# Margins of the internal-model PI setting for a lag with dead time

I model the plant, from actuator command to measured output, as

$$P(s)=\frac{K\,e^{-\theta s}}{\tau s+1},\qquad K,\tau,\theta>0 .$$

The feedback is negative and the controller acts on the error, setpoint minus output. The PI controller is written $C(s)=K_c\left(1+\dfrac{1}{T_i s}\right)$, and the loop transfer function is $L=CP$. Angular frequencies $\omega$ are in radians per unit time. I call a loop stable when every root of its characteristic equation has a negative real part.

## Problem 1. Where the PI setting comes from

An internal-model controller feeds the plant command $u$ through a model equal to $P$, subtracts the model output from the measured output $y$, and sends the setpoint $r$ minus this difference through a block $Q$. I choose $Q$ as the inverse of the delay-free part of the plant times a filter with time constant $\lambda>0$:

$$Q(s)=\frac{\tau s+1}{K(\lambda s+1)} .$$

Find the equivalent feedback controller, and reduce it to PI form by replacing $e^{-\theta s}$ in it with its first-order expansion.

**Solution.** The structure says $u=Q\,[\,r-(y-Pu)\,]$. Collecting the terms in $u$ gives $u(1-PQ)=Q(r-y)$, so the equivalent controller is

$$C_{\rm full}=\frac{Q}{1-PQ}.$$

The lag cancels in the product, $PQ=e^{-\theta s}/(\lambda s+1)$, and therefore

$$C_{\rm full}(s)=\frac{\tau s+1}{K\left(\lambda s+1-e^{-\theta s}\right)} .$$

With $e^{-\theta s}\to 1-\theta s$ the bracket becomes $(\lambda+\theta)s$:

$$C(s)=\frac{\tau s+1}{K(\lambda+\theta)s}=\frac{\tau}{K(\lambda+\theta)}\left(1+\frac{1}{\tau s}\right).$$

Comparison with the PI form gives

$$\boxed{K_c=\frac{\tau}{K(\lambda+\theta)},\qquad T_i=\tau}$$

The replacement preserves the integral action: as $s\to0$, both $sC_{\rm full}$ and $sC$ tend to $1/[K(\lambda+\theta)]$.

From here on I keep this PI controller and put the full delay $e^{-\theta s}$ back into the plant. The expansion has served to choose the controller, and it does not enter the margins.

## Problem 2. The loop that remains

Find $L(s)$ for this setting, and its magnitude and phase at $s=i\omega$ with $\omega>0$.

**Solution.** The controller zero at $s=-1/\tau$ cancels the plant pole:

$$L(s)=\frac{\tau s+1}{K(\lambda+\theta)s}\cdot\frac{K e^{-\theta s}}{\tau s+1}=\frac{e^{-\theta s}}{(\lambda+\theta)s}.$$

What remains is an integrator with a delay. Neither $K$ nor $\tau$ appears in it. On the imaginary axis the delay has magnitude one and phase $-\theta\omega$, while the factor $1/i$ contributes $-\pi/2$:

$$|L(i\omega)|=\frac{1}{(\lambda+\theta)\omega},\qquad \arg L(i\omega)=-\frac{\pi}{2}-\theta\omega .$$

Both decrease strictly with $\omega$. The magnitude therefore passes through one at a single frequency, and the continuous phase passes through $-\pi$ at a single frequency.

## Problem 3. Gain margin

The gain margin $G_m$ is the reciprocal of $|L|$ at the frequency $\omega_\pi$ where the phase equals $-\pi$. Find it.

**Solution.** The phase condition is

$$-\frac{\pi}{2}-\theta\omega_\pi=-\pi\quad\Longrightarrow\quad \omega_\pi=\frac{\pi}{2\theta}.$$

There the loop has the value

$$L(i\omega_\pi)=-\frac{2\theta}{\pi(\lambda+\theta)},$$

so that

$$\boxed{G_m=\frac{\pi(\lambda+\theta)}{2\theta}}$$

The phase also reaches $-3\pi,-5\pi,\dots$ at higher frequencies, where $L$ is again real and negative. Since $|L|$ falls with $\omega$, those points need a larger gain factor to reach $-1$. The first crossing sets the margin.

## Problem 4. Phase margin

The phase margin $\varphi_m$ is $\pi+\arg L$ at the frequency $\omega_c$ where $|L|=1$. Find it, and relate it to $G_m$.

**Solution.** From $|L|=1$ I get $\omega_c=1/(\lambda+\theta)$. Inserting this in the phase gives

$$\boxed{\varphi_m=\frac{\pi}{2}-\frac{\theta}{\lambda+\theta}\ \text{ radians}}$$

Problem 3 gives $\theta/(\lambda+\theta)=\pi/(2G_m)$, hence

$$\varphi_m=\frac{\pi}{2}\left(1-\frac{1}{G_m}\right).$$

The two margins are thus one number in two forms, and the ratio $\lambda/\theta$ fixes both:

| $\lambda/\theta$ | $G_m$ | $\varphi_m$ (degrees) |
|---|---|---|
| 1 | 3.14 | 61.4 |
| 2 | 4.71 | 70.9 |
| 3 | 6.28 | 75.7 |

For every $\lambda>0$ the formulas give $G_m>\pi/2$ and $\varphi_m>\pi/2-1$, so $G_m$ exceeds one and $\varphi_m$ is positive.

## Problem 5. What the margins say about stability

Keep the controller fixed, but let the actual plant have gain $gK$ and delay $\theta'$ in place of $K$ and $\theta$, with $g,\theta'>0$ and the lag $\tau$ unchanged. Find the condition for stability.

**Solution.** Clearing denominators in $1+L=0$, with the cancelled factor retained, gives

$$(\tau s+1)\left[(\lambda+\theta)s+g\,e^{-\theta's}\right]=0 .$$

The first factor has the root $-1/\tau<0$. In the second I set $z=\theta's$ and

$$a=\frac{g\,\theta'}{\lambda+\theta},\qquad\text{which leaves}\qquad z+a\,e^{-z}=0 .$$

With $z=x+iy$, the real and imaginary parts are

$$x=-a\,e^{-x}\cos y,\qquad y=a\,e^{-x}\sin y .$$

*Case $a<\pi/2$.* Suppose there is a root with $x\ge0$. The second equation gives $|y|\le a<\pi/2$, so $\cos y>0$. The first equation then gives $x<0$, a contradiction. The loop is stable.

*Case $a=\pi/2$.* The pair $z=\pm i\pi/2$ satisfies the equation. The loop is not stable.

*Case $a>\pi/2$.* For $y$ between $\pi/2$ and $\pi$, the two equations are solved by

$$x=-y\cot y,\qquad a=\frac{y\,e^{-y\cot y}}{\sin y}.$$

This expression for $a$ is continuous in $y$. It starts at $\pi/2$ for $y=\pi/2$ and grows without bound as $y\to\pi$, so it takes every value above $\pi/2$. The corresponding root has $x>0$, because $\cot y<0$ on this interval. The loop is unstable.

The condition is therefore

$$\boxed{\frac{g\,\theta'}{\lambda+\theta}<\frac{\pi}{2}\quad\Longleftrightarrow\quad g\,\frac{\theta'}{\theta}<G_m}$$

With $\theta'=\theta$ it reads $g<G_m$, which confirms Problem 3. With $g=1$ the delay may grow by any amount below

$$\Delta\theta=\theta\,(G_m-1)=\frac{\varphi_m}{\omega_c}.$$

The second form follows from $\varphi_m/\omega_c=(\lambda+\theta)\pi/2-\theta$. The factors by which gain and delay grow multiply, so they draw on the same reserve.

## Problem 6. Mass flow controller for SF$_6$

A mass flow controller for SF$_6$ has a lag of 0.3 s and a delay of 0.05 s. I describe it by the plant model above, with valve command and flow both expressed as fractions of full scale, and with an assumed gain $K=$ 1.25. I require a gain margin of at least 3 and a phase margin of at least 65 degrees.

1. Find the smallest filter time $\lambda$ that meets both requirements.
2. Take $\lambda=$ 0.07 s, and find the controller setting and the margins.
3. Decide whether the loop stays stable under a doubled gain, a doubled delay, and both together.

**Solution, part 1.** I solve the two margin formulas for $\lambda$. With required values $G$ and $\varphi<\pi/2$, in radians,

$$\lambda\ge\theta\left(\frac{2G}{\pi}-1\right),\qquad \lambda\ge\theta\left(\frac{1}{\pi/2-\varphi}-1\right).$$

The gain requirement asks for $\lambda\ge$ 0.0455 s and the phase requirement for $\lambda\ge$ 0.0646 s. The phase requirement is the stricter one, and its bound is the smallest admissible $\lambda$.

**Solution, part 2.** The chosen $\lambda$ lies above that bound. The setting is

$$K_c=\frac{\tau}{K(\lambda+\theta)},\qquad T_i=\tau,$$

which gives $K_c=$ 2 and $T_i=$ 0.300 s. The characteristic frequencies and margins are:

| Quantity | Formula | Value |
|---|---|---|
| $\omega_c$ | $1/(\lambda+\theta)$ | 8.33 rad/s |
| $\omega_\pi$ | $\pi/(2\theta)$ | 31.4 rad/s |
| $G_m$ | $\pi(\lambda+\theta)/(2\theta)$ | 3.77 |
| $\varphi_m$ | $\pi/2-\theta/(\lambda+\theta)$ | 1.15 rad, or 66.1 degrees |
| $\Delta\theta$ | $\theta(G_m-1)$ | 0.138 s |

As a check I go back to the uncancelled loop, with the PI phase $-\arctan[1/(T_i\omega)]$, the lag phase $-\arctan(\tau\omega)$ and the delay phase $-\theta\omega$. Solving numerically for the two crossover frequencies reproduces both margins.

When the plant has the same gain $K$ that enters $K_c$, this gain cancels in $L$, and the margins in the table follow from $\lambda$ and $\theta$ alone. If the plant has the gain $gK$ instead, with $K_c$ unchanged, $L$ is multiplied by $g$ at unchanged phase, and the gain margin is $G_m/g$.

**Solution, part 3.** The test quantity from Problem 5 is $a=g\theta'/(\lambda+\theta)$, to be compared with $\pi/2=$ 1.57.

- Doubled gain, $g=2$ and $\theta'=\theta$: $a=$ 0.833, stable.
- Doubled delay, $g=1$ and $\theta'=2\theta$: $a=$ 0.833, stable.
- Both together, $g=2$ and $\theta'=2\theta$: $a=$ 1.67, unstable.

In the third case I solve $a=y\,e^{-y\cot y}/\sin y$ on the interval from $\pi/2$ to $\pi$ and find $y=$ 1.597, with $x=-y\cot y=$ 0.0422. Since $s=z/\theta'$, this root pair describes a flow oscillation of period $2\pi\theta'/y=$ 0.393 s, whose amplitude grows by a factor $e$ every $\theta'/x=$ 2.37 s in the linear model.

The plot below shows the stability limit $g=G_m\,\theta/\theta'$ for the controller with $\lambda=$ 0.07 s and $\theta=$ 0.05 s held fixed; the loop is stable below the curve. The points for a doubled gain or a doubled delay alone lie below the limit, and the point for both together lies above it.

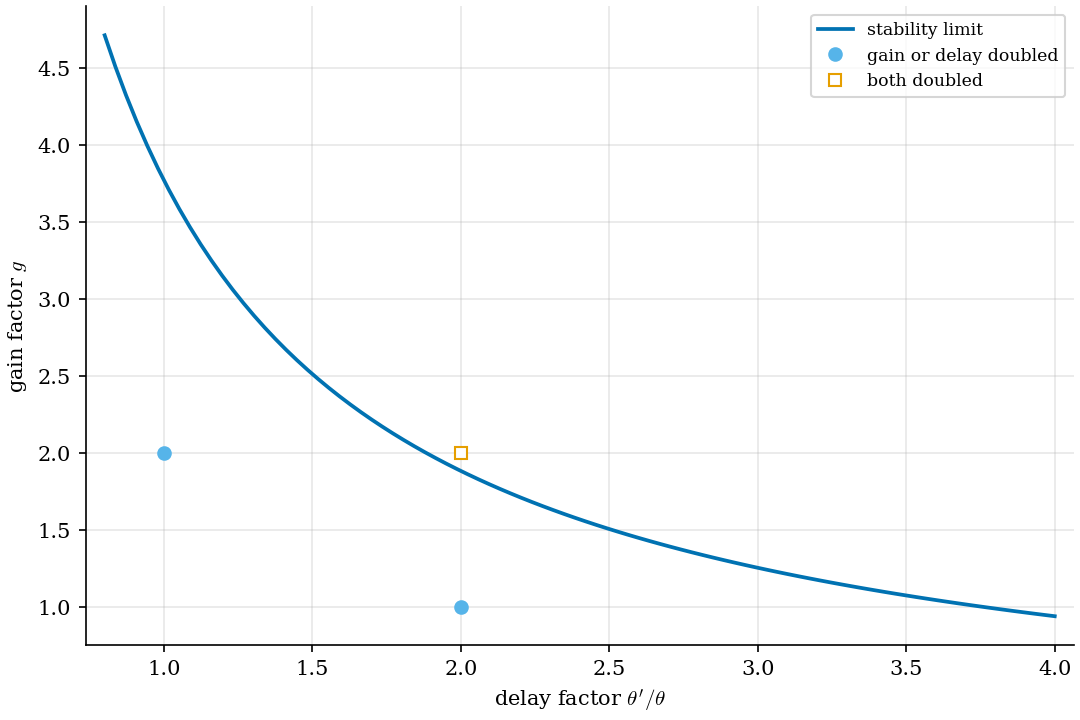

Each doubling alone uses a factor 2 of the gain margin. Together they use a factor 4, which exceeds $G_m$. To tolerate both at once, the controller needs $G_m>4$, that is

$$\lambda>\theta\left(\frac{8}{\pi}-1\right),$$

or $\lambda$ above 0.0773 s for this flow controller.